# How the quantum oscillations of a Ge/SiGe hole gas respond when one thing changes

## The question

A gated Ge/SiGe quantum well holds a two-dimensional gas of heavy holes with twofold Landau levels. Its longitudinal resistivity oscillates periodically in $1/B$ with frequency $f$. Make one of the following changes and keep everything else fixed:

1. Make the gate voltage more negative.
2. Make the SiGe spacer thicker.
3. Make the holes heavier.
4. Raise the temperature.
5. Tilt the magnetic field.
6. Increase the Zeeman factor.
7. Lengthen the quantum lifetime.

Does $f$ rise, fall or stay, and by how much? At which filling factors do the minima lie afterwards, and what happens to the amplitude?

## The counting rule

We use SI units with $e>0$. The symbol $B$ is the field component normal to the well, and $n$ is the sheet density of holes. Hole energies are counted positive from the subband edge into the band.

One Landau level of one spin state in one valley holds $eB/h$ states per unit area. The number of such levels that the holes fill is the filling factor

$$\nu=\frac{nh}{eB}.$$

Suppose that the levels come in equally spaced groups, each made of $g$ spin and valley copies too close together to be resolved. Suppose also that the resistivity has a minimum whenever the chemical potential lies midway between two groups. From one minimum to the next at lower field, one more group is filled, so that

$$\Delta\nu=g,\qquad \frac1f\equiv\Delta\!\left(\frac1B\right)=\frac{ge}{nh},\qquad n=\frac{g\,e\,f}{h}.\tag{1}$$

Each prediction therefore starts with three questions. Does the change alter $n$? Does it alter the grouping $g$? Does it alter the relation between the applied field and $B$? Equation (1) fixes the spacing of the minima but leaves their offset and depth open, and for these we need a model.

## The model

### Levels and density of states

We take one isotropic, parabolic heavy-hole subband of mass $m^*$, with one valley and two spin states $\sigma=\pm1$. Its levels are

$$E_{N\sigma}=\hbar\omega_c\left(N+\tfrac12+\tfrac12\sigma r\right),\qquad \omega_c=\frac{eB}{m^*},\qquad r=\frac{E_Z}{\hbar\omega_c}=\frac{g^*m^*}{2m_e}.$$

Here $E_Z=g^*\mu_BB$ is the full Zeeman splitting, and the Zeeman factor $g^*$ is distinct from the degeneracy $g$. For $0<r<1$ the gaps alternate: they are $r\hbar\omega_c$ at odd $\nu$ and $(1-r)\hbar\omega_c$ at even $\nu$.

Each level is a Lorentzian of half-width $\Gamma=\hbar/2\tau_q$, with a quantum lifetime $\tau_q$ taken to be independent of field, density and temperature. We take the Fermi energy $E_F$ to be large compared with $\hbar\omega_c$, $\Gamma$ and $k_BT$, and on this premise let $N$ run over all integers. The mean density of states is then $D_0=m^*/\pi\hbar^2$, and at zero field $n=D_0E_F$.

Poisson's summation formula turns the ladder of levels into a Fourier series. Harmonic $p$ acquires a factor $\exp(-2\pi p\Gamma/\hbar\omega_c)$ from the Lorentzian and a factor $\cos\pi pr$ from the average over $\sigma$. Averaging over energy with the negative derivative of the Fermi function adds a thermal factor. The thermally averaged density of states at the chemical potential $\mu$ becomes $D_0(1+s)$, where

$$s(x)=\sum_{p\ge1}(-1)^pA_p\cos 2\pi px,\qquad x=\frac{\mu}{\hbar\omega_c},\tag{2}$$

$$A_p=2\,e^{-p\lambda}\,\frac{pX}{\sinh pX}\,\cos\pi pr,\qquad \lambda=\frac{\pi}{\omega_c\tau_q},\qquad X=\frac{2\pi^2k_BT}{\hbar\omega_c}.\tag{3}$$

Our transport premise is that the oscillating part of the resistivity equals $s$ times a smooth positive factor. A "minimum" means a minimum of $s$ with respect to $x$, with the $A_p$ held at their local values. Numerical sums are carried to $p=40$.

### The gate

The holes form a thin sheet at a fixed depth $z_0$ in the Ge well, below a SiGe spacer of thickness $d_s$ and an oxide of thickness $d_{ox}$. The threshold $V_t$ is the gate voltage at which the subband edge of the empty well meets the chemical potential of the contacts. The overdrive $U=V_t-V_g$ is positive when holes are present. It supplies the voltage drop across the dielectrics and the chemical potential:

$$eU=\frac{e^2\ell_g}{\varepsilon_0}\,n+\mu,\qquad \ell_g=\frac{d_{ox}}{\varepsilon_{ox}}+\frac{d_s}{\varepsilon_s}+\frac{z_0}{\varepsilon_{Ge}}.$$

At zero field $\mu=n/D_0$, which gives

$$n=\frac{\varepsilon_0U}{e\ell},\qquad \ell=\ell_g+\ell_q,\qquad \ell_q=\frac{\varepsilon_0}{e^2D_0}.\tag{4}$$

From here on, $n$ and $\nu$ refer to this zero-field density.

### Where the minima lie

In a field, the density is the integral of $D_0(1+s)$ over $\mu$. We fix the constant of integration so that $D_0\mu$ returns when the $A_p$ vanish. The density is then $D_0\hbar\omega_c[x+P(x)]$, with

$$P(x)=\sum_{p\ge1}(-1)^pA_p\,\frac{\sin2\pi px}{2\pi p}.$$

Inserting this in the gate equation at fixed $U$ and dividing by $\hbar\omega_c\ell/\ell_q$ gives

$$x+\frac{\ell_g}{\ell}\,P(x)=\frac{E_F}{\hbar\omega_c}=\frac{\nu}{2}.\tag{5}$$

The left side increases with $x$, because $P'=s>-1$ and $\ell_g<\ell$. It advances by 1 when $x$ does, so $s$ repeats when $\nu$ advances by 2. At integer and half-integer $x$ the function $P$ vanishes, and there $\nu=2x$.

Since $|\sin p\phi|\le p\,|\sin\phi|$ for any angle $\phi$, the slope of $s$ has the sign of $A_1\sin2\pi x$ whenever

$$|A_1|>\sum_{p\ge2}p^2|A_p|.\tag{6}$$

Under this condition there is one minimum per period, and Eq. (1) holds with $g=2$. The minima lie at even $\nu$ if $A_1>0$ and at odd $\nu$ if $A_1<0$.

## The reference device

The operating point is a density of 2 × 10¹¹ cm$^{-2}$ at 0.25 K. The parameters below define a model device, and all numerical results on this page belong to that model.

| Parameter | Value | Status |
|---|---|---|
| Mass $m^*/m_e$ | 0.08 | assumed |
| Zeeman factor $g^*$ | 5 | assumed |
| Quantum lifetime $\tau_q$ | 1 ps | assumed |
| Oxide $d_{ox}$, $\varepsilon_{ox}$ | 20 nm, 8 | assumed |
| Spacer $d_s$, $\varepsilon_s$ | 50 nm, 15 | assumed |
| Sheet depth $z_0$ | 8 nm | assumed |
| $\varepsilon_{Ge}$ | 16.2 | compiled room-temperature value (Ioffe Institute), assumed to carry over to the cold well |

These give $\ell$ = 6.49 nm, of which $\ell_q$ contributes 0.165 nm. The overdrive is 235 mV and the Fermi energy is 5.98 meV. With $g=2$, Eq. (1) gives the reference frequency $f_0$ = 4.14 T, or a period of 0.242 T$^{-1}$.

We compare amplitudes at the field $B_0$ = 0.517 T, where $\nu$ = 16. There the cyclotron energy is 0.748 meV, the Zeeman splitting is 0.150 meV and the level half-width is 0.329 meV. The parameters of Eq. (3) are $r$ = 0.20, $\lambda$ = 2.76 and $X$ = 0.568.

The first amplitude is $A_1$ = 0.0967, while the right side of Eq. (6) is 0.00909. The condition is met with $A_1>0$, so the minima around $B_0$ lie at even filling factors.

## Change 1: a more negative gate voltage

**Reasoning.** A more negative gate increases $U$ and draws in more holes. The level spectrum at a given field is unchanged, so $g$ stays 2. By Eq. (1) the frequency rises in proportion to $n$, and a minimum of given $\nu$ moves to higher field.

**Calculation.** Combining Eqs. (1) and (4) gives

$$f=\frac{h\varepsilon_0U}{ge^2\ell},\qquad \frac{df}{dV_g}=-\frac{h\varepsilon_0}{ge^2\ell}.\tag{7}$$

The slope is −17.6 T/V. Lowering $V_g$ by 50 mV adds 4.26 × 10¹⁰ cm$^{-2}$ holes and raises $f$ to 5.02 T, an increase of 21.3 %. The minimum with $\nu$ = 16 moves from $B_0$ to 0.627 T.

Equation (3) does not contain $n$, so $A_1$ at the fixed field $B_0$ is unchanged. If we follow the minimum to its new field instead, $\lambda$ and $X$ both decrease and $A_1$ grows to 0.160.

## Change 2: a thicker spacer

**Reasoning.** We hold the overdrive $U$ fixed. A thicker spacer lowers the capacitance, so the same overdrive holds fewer holes. The frequency falls, but by a smaller factor than the spacer grows, because the spacer is one of four terms in $\ell$.

**Calculation.** Adding a thickness $\Delta d_s$ lengthens $\ell$ by $\Delta d_s/\varepsilon_s$. With a prime marking the changed device, Eq. (7) gives

$$\frac{f'}{f_0}=\frac{\ell}{\ell+\Delta d_s/\varepsilon_s}.$$

An assumed spacer of 80 nm is 60 % thicker than the reference. It lowers the frequency to 3.16 T, a decrease of 23.6 %. The density and the magnitude of the gate slope fall by the same fraction. Raising the overdrive to 307 mV restores both $n$ and $f_0$.

## Change 3: heavier holes

**Reasoning.** At fixed density, $E_F$ and $\hbar\omega_c$ both scale as $1/m^*$. Their ratio is unchanged, which is why Eq. (1) contains no mass. At fixed overdrive there is an indirect effect: a larger $D_0$ means that less of $U$ goes into $\mu$, so a few more holes enter. We expect a small rise in $f$. The amplitude should fall, since the levels move closer together while $\Gamma$ and $k_BT$ stay the same.

**Calculation.** The mass enters Eq. (4) through $\ell_q\propto1/m^*$, so

$$\frac{f'}{f_0}=\left[1-\frac{\ell_q}{\ell}\left(1-\frac{m^*}{m^{*\prime}}\right)\right]^{-1}.$$

For an assumed new mass of 0.1 $m_e$, the frequency rises by 0.51 % to 4.16 T. The Fermi energy meanwhile drops to 4.81 meV.

At $B_0$ and fixed $g^*$, each of $\lambda$, $X$ and $r$ grows by the factor 1.25. All three factors in $A_1$ decrease, and $A_1$ falls to 0.0411. The amplitude thus loses more than half its size while the frequency moves by less than one percent.

## Change 4: a higher temperature

**Reasoning.** As long as $k_BT\ll E_F$, the density in Eq. (4) is independent of temperature. Warming averages the density of states over a wider energy window that is symmetric about $\mu$. This reduces the oscillation without shifting it, so $f$ and the positions of the minima stay while the amplitude falls.

**Calculation.** Temperature enters Eq. (3) through $X$, so

$$\frac{A_1'}{A_1}=\frac{T'}{T}\,\frac{\sinh X}{\sinh(XT'/T)}.$$

At 1 K the ratio $k_BT/E_F$ is 0.014, and $X$ at $B_0$ has grown to 2.27. The amplitude is multiplied by 0.499 and becomes 0.0482. Condition (6) still holds, so the minima remain at even $\nu$ and Eq. (1) returns the same density.

## Change 5: a tilted field

**Reasoning.** We take the in-plane field to have no effect on the orbits of the thin sheet, and we set the in-plane Zeeman factor to zero. The spectrum then depends on $B=B_{\rm tot}\cos\theta$, where $\theta$ is measured from the normal. A larger total field is needed to reach each filling factor. The frequency read against $1/B_{\rm tot}$ therefore rises, although no holes have been added.

**Calculation.** The minima are spaced by $\Delta(1/B_{\rm tot})=\cos\theta/f_0$, which gives

$$f_{\rm tot}=\frac{f_0}{\cos\theta},\qquad n=\frac{ge\,f_{\rm tot}\cos\theta}{h}.$$

A tilt of 30° gives $f_{\rm tot}$ = 4.78 T. Inserting this in Eq. (1) without the cosine yields 2.31 × 10¹¹ cm$^{-2}$, which is too high by 15.5 %. The effect is even in $\theta$, so tilting either way raises the frequency. At equal normal field, $r$ and all the $A_p$ keep their reference values.

## Change 6: a larger Zeeman factor

**Reasoning.** The Zeeman factor does not appear in Eq. (4), so $n$ is fixed. Increasing $r$ widens the gaps at odd $\nu$ and narrows those at even $\nu$.

As $r$ approaches 1, the upper spin state of level $N$ pairs with the lower spin state of level $N+1$. The groups are again twofold, so $f$ is unchanged, but the minima have moved to odd $\nu$.

On the way, at $r=1/2$, all gaps are equal. The spectrum is then a ladder of single levels with spacing $\hbar\omega_c/2$. Now $g=1$, and the frequency must double at the same density.

**Calculation for exchanged gaps.** An assumed $g^*$ = 20 gives $r$ = 0.80, which is one minus the reference value. The identity

$$\cos\pi p(1-r)=(-1)^p\cos\pi pr$$

shows that the odd harmonics change sign and the even ones do not. The pattern $s(x)$ is shifted by half a period, with $A_1$ = −0.0967. Condition (6) is unaffected because it contains absolute values.

The former minimum at $B_0$ becomes a maximum. Its neighbouring minima lie at 0.551 T for $\nu$ = 15 and at 0.487 T for $\nu$ = 17. Their filling factors still differ by 2.

**Calculation for equal gaps.** The value $r=1/2$ requires $g^*=m_e/m^*$, which is 12.5. Every odd harmonic then vanishes, and the series starts with $A_2\cos4\pi x$, where

$$A_2=-2e^{-2\lambda}\,\frac{2X}{\sinh2X}.$$

At $B_0$ this is −0.00646, whose magnitude is 6.7 % of the reference $A_1$. The negative sign puts a minimum at every integer $\nu$, and the frequency becomes 8.27 T. Equation (1) with $g=1$ returns the reference density, whereas keeping $g=2$ would give twice that density.

## Change 7: a longer quantum lifetime

**Reasoning.** Narrower levels leave $n$ and the level positions alone, and they increase every $|A_p|$. Whether a spin pair is then resolved, with a new minimum at odd $\nu$ between the even ones, depends on the size of $E_Z$ compared with both $\Gamma$ and $k_BT$.

For a first estimate, take one isolated pair of Lorentzians at zero temperature. The curvature of their sum at the midpoint is proportional to $3E_Z^2-4\Gamma^2$. A dip therefore opens when

$$E_Z>\frac{2\Gamma}{\sqrt3},\qquad\text{that is,}\qquad \tau_q>\frac{\hbar}{\sqrt3\,E_Z}.$$

At $\nu$ = 15 this estimate asks for a lifetime above 2.38 ps.

**Calculation.** Equation (2) includes the temperature and the other levels. Differentiating it twice at half-integer $x$ gives

$$s''=-4\pi^2K,\qquad K=\sum_{p\ge1}p^2A_p.$$

An odd filling factor is a minimum when $K<0$. At $\nu$ = 15 the reference device has $K$ = 0.125, so this point is a maximum. The sum changes sign at a lifetime of 2.98 ps, longer than the isolated-pair estimate.

The sum $K$ at $\nu$ = 15 is plotted against the quantum lifetime for the reference temperature of 0.25 K and the higher one of 1 K, with the mass and Zeeman factor at their reference values. At 0.25 K it is still positive at the isolated-pair estimate of 2.38 ps and crosses zero at 2.98 ps, where the odd minimum opens. At 1 K it stays positive over the whole range shown, so the spin pair remains unresolved.

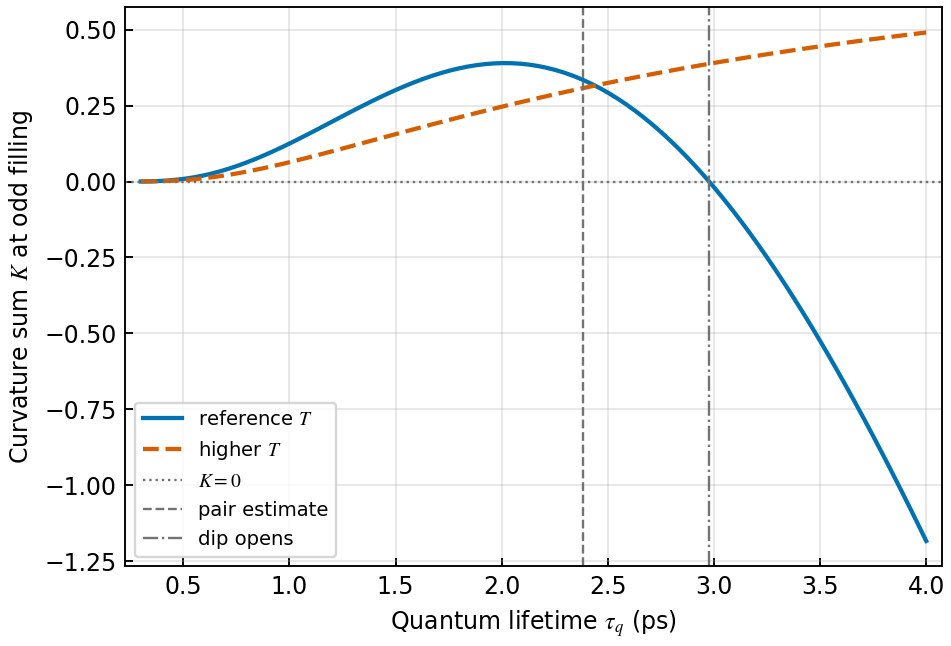

For an assumed lifetime of 5 ps we find $K$ = −2.78, and the odd minimum is present. The curvature at the neighbouring even filling factor, at $B_0$, stays positive, so that minimum survives. The first amplitude at $B_0$ grows to 0.883.

Two frequencies can now be read from the same trace near $B_0$. Counting the minima there at both even and odd $\nu$ gives $\Delta\nu=1$ and a frequency of 8.27 T, to be used with $g=1$. Since $A_1\ne0$, the full pattern of alternating minima still repeats with $\Delta\nu=2$. Its fundamental remains $f_0$, to be used with $g=2$. Both readings give the same density, because each has the same product $gf$.

## The answers side by side

All entries refer to normal fields at or near $B_0$.

| Change | Frequency (T) | Density | $g$ | Minima at | $A_1$ |
|---|---|---|---|---|---|
| Reference | 4.14 | reference | 2 | even $\nu$ | 0.0967 |
| 1. More negative gate | 5.02 | rises | 2 | even $\nu$ | 0.0967 |
| 2. Thicker spacer | 3.16 | falls | 2 | even $\nu$ | 0.0967 |
| 3. Heavier holes | 4.16 | rises slightly | 2 | even $\nu$ | 0.0411 |
| 4. Higher temperature | 4.14 | same | 2 | even $\nu$ | 0.0482 |
| 5. Tilt, against $1/B_{\rm tot}$ | 4.78 | same | 2 | even $\nu$ | 0.0967 |
| 6. Gaps exchanged | 4.14 | same | 2 | odd $\nu$ | −0.0967 |
| 6. Gaps equal | 8.27 | same | 1 | integer $\nu$ | 0 |
| 7. Spin resolved, counting minima | 8.27 | same | 1 | integer $\nu$ | 0.883 |

## Telling a change of density from a change of degeneracy

By Eq. (1), doubling $n$ and halving $g$ have the same effect on the frequency. The Hall resistivity separates them. In the Drude model with one carrier type its smooth part has magnitude $\rho_{xy}=B/ne$, so

$$f\,\frac{d\rho_{xy}}{dB}=\frac{h}{ge^2}.\tag{8}$$

The density has cancelled, so changes 1 to 3 leave this product alone. The tilt cancels too: against the total field, the frequency gains a factor $1/\cos\theta$ and the Hall slope a factor $\cos\theta$.

The product in Eq. (8) is 1.29 × 10⁴ Ω for twofold levels and 2.58 × 10⁴ Ω for resolved ones. Its size fixes $g$, and Eq. (1) then converts the frequency into the density.